Dear colleague,

Your benzocyclobutene sealing ring can be reduced to a cube of springs with a single moving coordinate, the gap between the wafers. The cube gives the cure stress and the thinning in closed form, and both agree with the general elastic result for Poisson's ratio $1/4$.

\textbf{Premises.} The wafers are rigid and flat, the temperature is constant, and the adhesive is stress-free at gelation. From then on it is linearly elastic with constant moduli. If its free volume shrinks by a small fraction $s$, its free linear strain is $-s/3$ to first order. Strains are counted from the gel point, and extension and tension are positive.

\textbf{The cube.} Place eight joints at the corners of a cube whose edge $d$ is the gap at gelation. Four joints are glued to each wafer, so they cannot move sideways. Each of the 12 edges carries a spring of stiffness $k/4$, and each of the 12 face diagonals one of stiffness $k/2$. Identical cubes side by side make up the ring. Cure shortens every natural length by the fraction $s/3$.

Let $e_x,e_y,e_z$ be the elastic strains, that is, the actual strains plus $s/3$. A diagonal in the $xy$ plane stretches by $d(e_x+e_y)/\sqrt2$. Adding all the springs gives
\begin{equation}
U=\frac{k d^2}{2}\left[e_x^2+e_y^2+e_z^2+(e_x+e_y)^2+(e_y+e_z)^2+(e_z+e_x)^2\right].
\end{equation}
The stresses are $\sigma_i=d^{-3}\,\partial U/\partial e_i$. With $G=k/d$,
\begin{equation}
\sigma_x=G(3e_x+e_y+e_z),
\end{equation}
and cyclically for $y$ and $z$.

\textbf{Free closure.} The glue fixes $e_x=e_y=s/3$. If the actual thickness strain is $\varepsilon_z$, then $e_z=\varepsilon_z+s/3$. The upper wafer carries no vertical load, so
\begin{equation}
0=\sigma_z=G\left(3\varepsilon_z+\frac{5s}{3}\right),
\qquad
\varepsilon_z=-\frac{5s}{9}.
\end{equation}
Inserting this in the lateral stress gives
\begin{equation}
\sigma_x=\sigma_y=\frac{10}{9}\,G s .
\end{equation}
The gap closes by more than the free linear shrinkage $s/3$, because the lateral tension draws the film thinner.

\textbf{Rigid spacers.} If spacers hold the gap at $d$, then $\varepsilon_z=0$ and all three elastic strains equal $s/3$. The stress is the same in every direction:
\begin{equation}
\sigma_x=\sigma_y=\sigma_z=\frac{5}{3}\,G s .
\end{equation}
The film now pulls the wafers together, and the spacers carry the balancing compression.

\textbf{The general statement.} For an isotropic film with Young's modulus $E$ and Poisson's ratio $\nu$, lateral clamping and $\sigma_z=0$ require
\begin{equation}
0=-\frac{s}{3}+\frac{(1-\nu)\sigma}{E},
\qquad
\varepsilon_z=-\frac{s}{3}-\frac{2\nu\sigma}{E},
\end{equation}
where $\sigma=\sigma_x=\sigma_y$. Hence
\begin{equation}
\sigma=\frac{E s}{3(1-\nu)},
\qquad
\varepsilon_z=-\frac{s(1+\nu)}{3(1-\nu)} .
\end{equation}
With spacers the elastic volume strain is $s$, and the hydrostatic tension is
\begin{equation}
\sigma_{\rm h}=K s=\frac{E s}{3(1-2\nu)} .
\end{equation}
For $0<\nu<1/2$ the spacers therefore raise the lateral stress by the factor $(1-\nu)/(1-2\nu)$.

Replacing free closure by rigid spacers changes the lateral stress from $\sigma$ to $\sigma_{\rm h}$, and the figure shows both against $\nu$, divided by $Es$ so that no particular modulus or shrinkage enters. The curves start together at $\nu=0$. With free closure the stress rises only gently, while with spacers it climbs ever more steeply as $\nu$ approaches $1/2$.

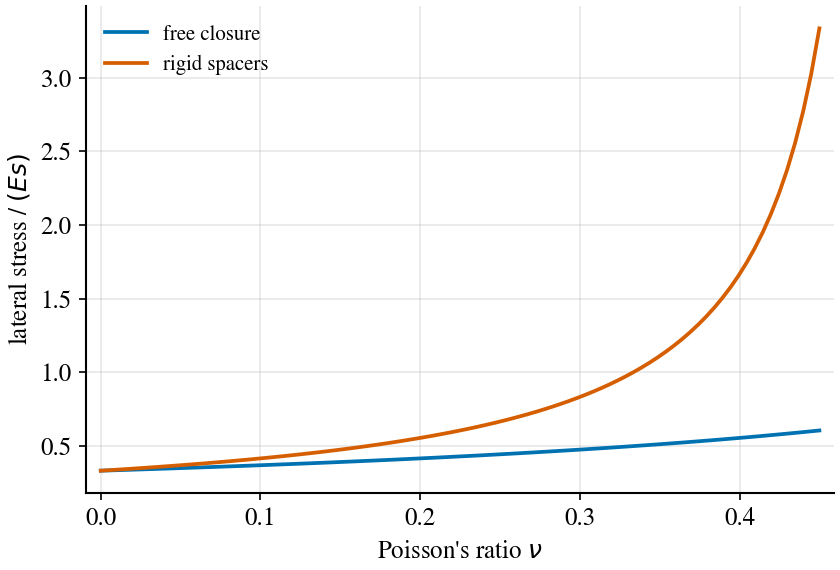

\textbf{Comparison.} To find the moduli of the cube, pull it along $x$ with its other faces free and no shrinkage. Then $e_y=e_z=-e_x/4$ and $\sigma_x=5Ge_x/2$, so $\nu=1/4$ and $E=5G/2$. Including shear strains in the spring count gives
\begin{equation}
\frac{U}{d^3}=\frac{G}{2}\left[(\operatorname{tr}e)^2+2\operatorname{tr}(e^2)\right],
\end{equation}
which is isotropic with shear modulus $G$. Setting $\nu=1/4$ and $E=5G/2$ in the general formulas returns $10Gs/9$, $-5s/9$ and $5Gs/3$, the three results of the cube.

For numbers, take a model ring with a gap of 5 µm at gelation, an assumed modulus $E=$ 3 GPa and an assumed shrinkage $s=$ 3\,\%. The second column keeps these values but uses the general formulas with an assumed $\nu=$ 0.35.

\begin{center}
\begin{tabular}{lcc}
 & Cube, $\nu=1/4$ & General, $\nu=$ 0.35\\
\hline
Lateral stress, free closure (MPa) & 40 & 46.2\\
Thinning, free closure (\%) & 1.67 & 2.08\\
Gap closure (nm) & 83.3 & 104\\
Hydrostatic tension, spacers (MPa) & 60 & 100
\end{tabular}
\end{center}

\textbf{What you can measure.} The isotropic shrinkage cancels from the difference between two normal stresses. Since the actual lateral strain is zero,
\begin{equation}
\sigma_x-\sigma_z=-2G\varepsilon_z,
\qquad
G=\frac{E}{2(1+\nu)} .
\end{equation}
With free closure $\sigma_z=0$, so the lateral stress is $2G$ times the thinning since gelation. Under the premises above, a thickness reading at the gel point, another after cure and the shear modulus give you the stress without a separate measurement of $s$. With rigid spacers the thinning is zero, and the same relation says that the lateral and vertical stresses are equal. Their common value is $Ks$, which the thickness readings and $G$ alone do not give.